# Charging a floating body with a constant hole current

A floating-body memory cell stores its bit as charge in the p-type body of an n-channel transistor. Band-to-band tunnelling at the drain sends each electron to the drain and leaves a hole in the body. The holes raise the body voltage, and the body–source junction lets them escape. The six problems below build the voltage transient from these two currents, and the seventh applies it to a cell written with a hole current of 1 nA. At each **Predict** line, write down an answer before reading on.

**Conventions and premises**

- $V$ is the body voltage measured from the grounded source. All terminal voltages are constant during a write.
- $C$ is the total capacitance from the body to the terminals, taken as constant.
- $G>0$ is the hole current delivered to the body, taken as constant and independent of $V$.
- The current leaving the body through the source junction is $I_D=I_s\,(e^{V/u}-1)$, with constant $I_s>0$ and $u=nk_BT/q$. Here $n$ is the ideality factor, $T$ the constant temperature and $q$ the elementary charge.
- No other current enters or leaves the body.

## Problem 1. Where does the charging stop?

Write the equation of motion for $V$. Find the voltage at which the body comes to rest, and show that $V$ moves toward it from either side.

### Solution

With fixed terminal voltages, the body charge changes at the rate $C\,dV/dt$. Charge conservation equates this to the current in minus the current out:

$$C\frac{dV}{dt}=G-I_s\left(e^{V/u}-1\right).$$

At rest the right side is zero, so $e^{V/u}=1+G/I_s$. The resting voltage is

$$V_e=u\ln\!\left(1+\frac{G}{I_s}\right).$$

The right side of the equation of motion falls strictly as $V$ rises. It is therefore positive below $V_e$ and negative above it, and $V$ moves toward $V_e$ from both sides.

**Predict:** the hole current is doubled. Does the resting voltage double?

It does not double when $G\gg I_s$. The shift is

$$V_e(2G)-V_e(G)=u\ln\frac{I_s+2G}{I_s+G},$$

which is smaller than $u\ln 2$ and tends to $u\ln2$ as $G/I_s\to\infty$. In that limit, doubling the current adds a fixed step to a voltage that itself grows without bound.

The capacitance does not appear in $V_e$. It must therefore enter through the time taken to get there, which the next two problems find.

## Problem 2. Which variable makes the equation linear?

The exponential makes the equation of motion nonlinear in $V$. Two substitutions suggest themselves: $z=e^{V/u}$ and $y=e^{-V/u}$. Derive the equation that each one obeys.

**Predict:** which of the two gives a linear equation?

### Solution

Start with $z$, which turns the diode current into $I_s(z-1)$. The chain rule gives $dz/dt=(z/u)\,dV/dt$, so

$$\frac{dz}{dt}=\frac{z}{Cu}\left[(G+I_s)-I_s z\right].$$

The diode term is now simple, but the factor $z$ from the chain rule produces a term in $z^2$. The equation is still nonlinear.

Now take $y=1/z$. Then $dy/dt=-z^{-2}\,dz/dt$, and

$$\frac{dy}{dt}=-\frac{1}{Cu}\left[\frac{G+I_s}{z}-I_s\right]=-\frac{(G+I_s)\,y-I_s}{Cu}.$$

This is linear in $y$ with constant coefficients. The chain rule now supplies a factor $y$, which cancels the $1/y$ of the diode current and leaves a constant.

Taking out the coefficient of $y$ gives the standard form

$$\frac{dy}{dt}=-\frac{y-y_e}{\tau},\qquad y_e=\frac{I_s}{G+I_s},\qquad \tau=\frac{Cu}{G+I_s}.$$

The resting value agrees with Problem 1, because $-u\ln y_e=u\ln(1+G/I_s)=V_e$.

## Problem 3. What is the voltage at time $t$?

The body starts at $V(0)=V_0$. Solve for $y(t)$, return to $V(t)$, and check that the logarithm is defined for all $t\ge0$. Then write the result for a body that starts at zero.

**Predict:** $y$ relaxes exponentially. Does $V$ do so too?

### Solution

The difference $y-y_e$ obeys $d(y-y_e)/dt=-(y-y_e)/\tau$, so it decays as $e^{-t/\tau}$. With $y_0=e^{-V_0/u}$,

$$y(t)=y_e+(y_0-y_e)\,e^{-t/\tau}.$$

Rewriting this as $y=y_0e^{-t/\tau}+y_e(1-e^{-t/\tau})$ shows a weighted mean of two positive numbers. Hence $y>0$ for all $t\ge0$, and the logarithm exists:

$$\boxed{V(t)=-u\ln\!\left[y_e+(y_0-y_e)\,e^{-t/\tau}\right]}$$

The exponential sits inside a logarithm, so $V$ itself does not relax exponentially unless $y_0 - y_e$ is small compared with $y_e$.

For $V_0=0$ we have $y_0=1$ and $1-y_e=G/(G+I_s)$, which gives

$$V(t)=u\ln\frac{G+I_s}{I_s+G\,e^{-t/\tau}}.$$

Two checks follow. At $t=0$ the fraction is 1 and $V=0$. Differentiating at $t=0$ gives

$$\left.\frac{dV}{dt}\right|_0=\frac{u}{\tau}\,\frac{G}{G+I_s}=\frac{G}{C}.$$

This is the slope that the equation of motion demands at $V=0$, where the diode carries no current.

## Problem 4. What shape does the transient have?

Take $V_0=0$ and $G>I_s$. Write the remaining gap $V_e-V$ as a function of time. Find the time that separates a ramp from a final approach, and the time at which the gap has shrunk to a chosen $\delta<V_e$.

**Predict:** sketch $V(t)$ for $G\gg I_s$. Is the body nearly full after one time constant $\tau$?

### Solution

Subtracting the zero-start result from $V_e$ gives

$$V_e-V=u\ln\!\left(1+\frac{G}{I_s}e^{-t/\tau}\right).$$

The prefactor $G/I_s$ can be absorbed into a shift of time. Define the knee time

$$t_k=\tau\ln\frac{G}{I_s},\qquad\text{so that}\qquad V_e-V=u\ln\!\left(1+e^{(t_k-t)/\tau}\right).$$

At $t=t_k$ the gap is $u\ln2$, whatever the values of $G$, $I_s$ and $C$.

**After the knee**, the inequality $\ln(1+x)<x$ for $x>0$ bounds the gap by $u\,e^{-(t-t_k)/\tau}$. The gap approaches this exponential as $t-t_k$ grows beyond $\tau$.

**Before the knee**, take the large exponential out of the logarithm. Using $u/\tau=(G+I_s)/C$,

$$V=u\ln\!\left(1+\frac{I_s}{G}\right)+\frac{(G+I_s)\,t}{C}-u\ln\!\left(1+e^{(t-t_k)/\tau}\right).$$

For $G\gg I_s$ the first term tends to zero relative to $u$, and the last one is small while $t_k-t\gg\tau$. What remains is a straight ramp of slope $G/C$.

The prediction is now settled. One time constant lifts the ramp by about $u$, whereas the whole rise is $u\ln(1+G/I_s)$. For $G\gg I_s$ the body is far from full at $t=\tau$, and the knee lies $\ln(G/I_s)$ time constants after the start.

Setting the gap equal to $\delta$ gives $e^{(t_k-t)/\tau}=e^{\delta/u}-1$, so the required write time is

$$t_\delta=t_k-\tau\ln\!\left(e^{\delta/u}-1\right).$$

## Problem 5. How many of the holes stay?

For a write from $V_0=0$, find the charge that leaves through the source junction up to time $t$. Then find the fraction $\eta$ of the delivered holes that remains in the body, and evaluate it at the knee.

**Predict:** does $\eta$ have a nonzero limit for a very long write?

### Solution

Integrating the equation of motion from 0 to $t$ avoids any integral over the exponential:

$$\int_0^t I_D\,dt'=Gt-C\,V(t).$$

The stored fraction is therefore

$$\eta(t)=\frac{C\,V(t)}{G\,t}.$$

The numerator stays below $CV_e$ while the denominator grows without bound, so $\eta\to0$. A long write passes its later holes straight through to the source.

At the knee, insert $V=V_e-u\ln2$ and $t_k=\tau\ln(G/I_s)$, and use $Cu/\tau=G+I_s$:

$$\eta(t_k)=\left(1+\frac{I_s}{G}\right)\frac{\ln(1+G/I_s)-\ln2}{\ln(G/I_s)}.$$

This tends to 1 as $G/I_s\to\infty$. In that limit, the fraction of the holes lost before the knee vanishes.

## Problem 6. What happens when the hole current stops?

At the end of the write, $G$ drops to zero. Assume that this switching leaves $V$ unchanged at that instant, that the source stays grounded, and that $C$, $I_s$ and $u$ keep their values. Restart the clock and find $V(t)$ during the hold. How long does a fully charged body take to lose its first $u\ln2$?

**Predict:** the time constant with $G=0$ is $Cu/I_s$, which is longer than $\tau$ by the factor $1+G/I_s$. Is the first loss equally slow?

### Solution

The derivation of Problem 3 holds for $G=0$ as well. There $y_e=1$, and the time constant is $\tau_0=Cu/I_s$. With the starting voltage $V_0>0$,

$$V(t)=-u\ln\!\left[1-\left(1-e^{-V_0/u}\right)e^{-t/\tau_0}\right].$$

Let the hold start from $V_e$ of the preceding write, so that $y$ starts at $y_e=I_s/(G+I_s)$. A loss of $u\ln2$ doubles $y$ to $2y_e$, which is below 1 when $G>I_s$. Solving for the time gives

$$t_{\text{loss}}=\tau_0\ln\frac{1-y_e}{1-2y_e}.$$

For small $y_e$ the logarithm tends to $y_e$, and $\tau_0y_e=\tau$. The first $u\ln2$ is therefore lost in about one **write** time constant $\tau$, not in $\tau_0$.

The current balance explains this. At $V_e$ the junction carries a current equal to $G$. When the supply stops, that current still flows, and the voltage starts to fall with slope $-G/C$.

A second consequence concerns long holds. Since $1-e^{-V_0/u}<1$, the voltage obeys

$$V(t)<-u\ln\!\left(1-e^{-t/\tau_0}\right)$$

for every starting voltage. This ceiling does not contain $V_0$, so no write, however long or strong, can lift the held voltage above it.

## Problem 7. A cell written by 1 nA of band-to-band tunnelling

A model cell at 300 K receives a constant hole current $G=$ 1 nA from band-to-band tunnelling, starting from $V_0=0$. Its assumed parameters are $n=$ 1.2, $I_s=$ 1 fA and $C=$ 0.2 fF.

1. Find $V_e$, $\tau$ and $t_k$, and the time to come within 10 mV of $V_e$.
2. Tabulate $V$ for several pulse lengths beside the ramp $Gt/C$.
3. Compare pulses of 50 ns and 120 ns, first directly after the write and then after a hold of 1 ms under the premises of Problem 6.

**Predict:** which of the two pulses ends on the ramp, and how much of its disadvantage survives the hold?

### Solution

**Part 1.** The voltage scale is $u=nk_BT/q=$ 31.0 mV. The results of Problems 1, 2 and 4 then give

- resting voltage $V_e=$ 429 mV,
- time constant $\tau=$ 6.20 ns,
- knee time $t_k=$ 85.7 ns,
- time to come within 10 mV of the end, $t_\delta=$ 91.7 ns.

**Part 2.** The zero-start formula of Problem 3 gives the second column. The last column is the stored fraction $\eta$ of Problem 5.

| Pulse (ns) | $V$ (mV) | Ramp $Gt/C$ (mV) | $\eta$ |
|---|---|---|---|
| 20 | 100 | 100 | 1.00 |
| 50 | 250 | 250 | 1.00 |
| 80 | 390 | 400 | 0.974 |
| 100 | 426 | 500 | 0.851 |
| 120 | 428 | 600 | 0.714 |

The first three pulses end before the knee and the last two after it. Beyond the knee the ramp keeps rising, while the body voltage stays below $V_e$.

**Part 3.** Directly after the write, the longer pulse leads by 179 mV. The hold has the time constant $\tau_0=$ 6.20 ms. Inserting the two written voltages as $V_0$ in the hold formula gives, after 1 ms,

- 59.03 mV for the 50 ns pulse,
- 59.09 mV for the 120 ns pulse.

The lead has shrunk to 0.0561 mV, less than a thousandth of its initial value. Both voltages lie just under the ceiling of Problem 6, which is 59.09 mV at this time.

The two held voltages start far apart, merge well before 1 ms, and then fall together along the ceiling. The curves show $V$ against the hold time, on a logarithmic axis, after write pulses of 50 ns and 120 ns. Held fixed are the write current $G=$ 1 nA, the temperature of 300 K, and the assumed $n=$ 1.2, $I_s=$ 1 fA and $C=$ 0.2 fF.

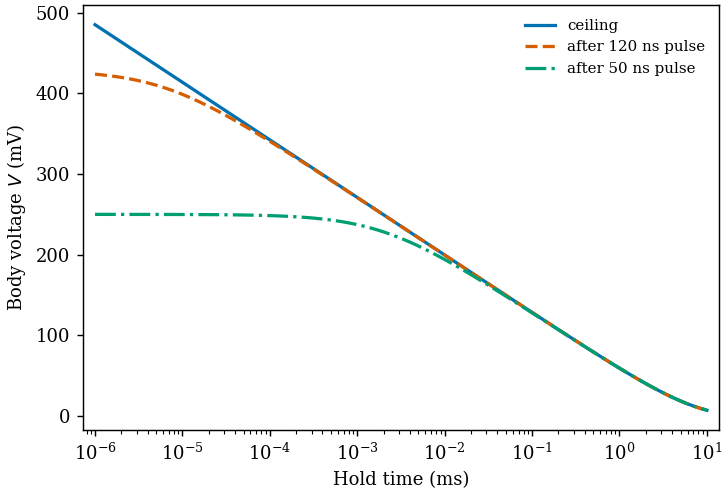

For this model cell, the extra tunnelling time raises the voltage available directly after the write. After the hold with a grounded source, almost nothing of that gain is left. These figures rest on the assumed $n$, $I_s$ and $C$. The formulas rest on the premises listed at the start and, for the hold, on those of Problem 6.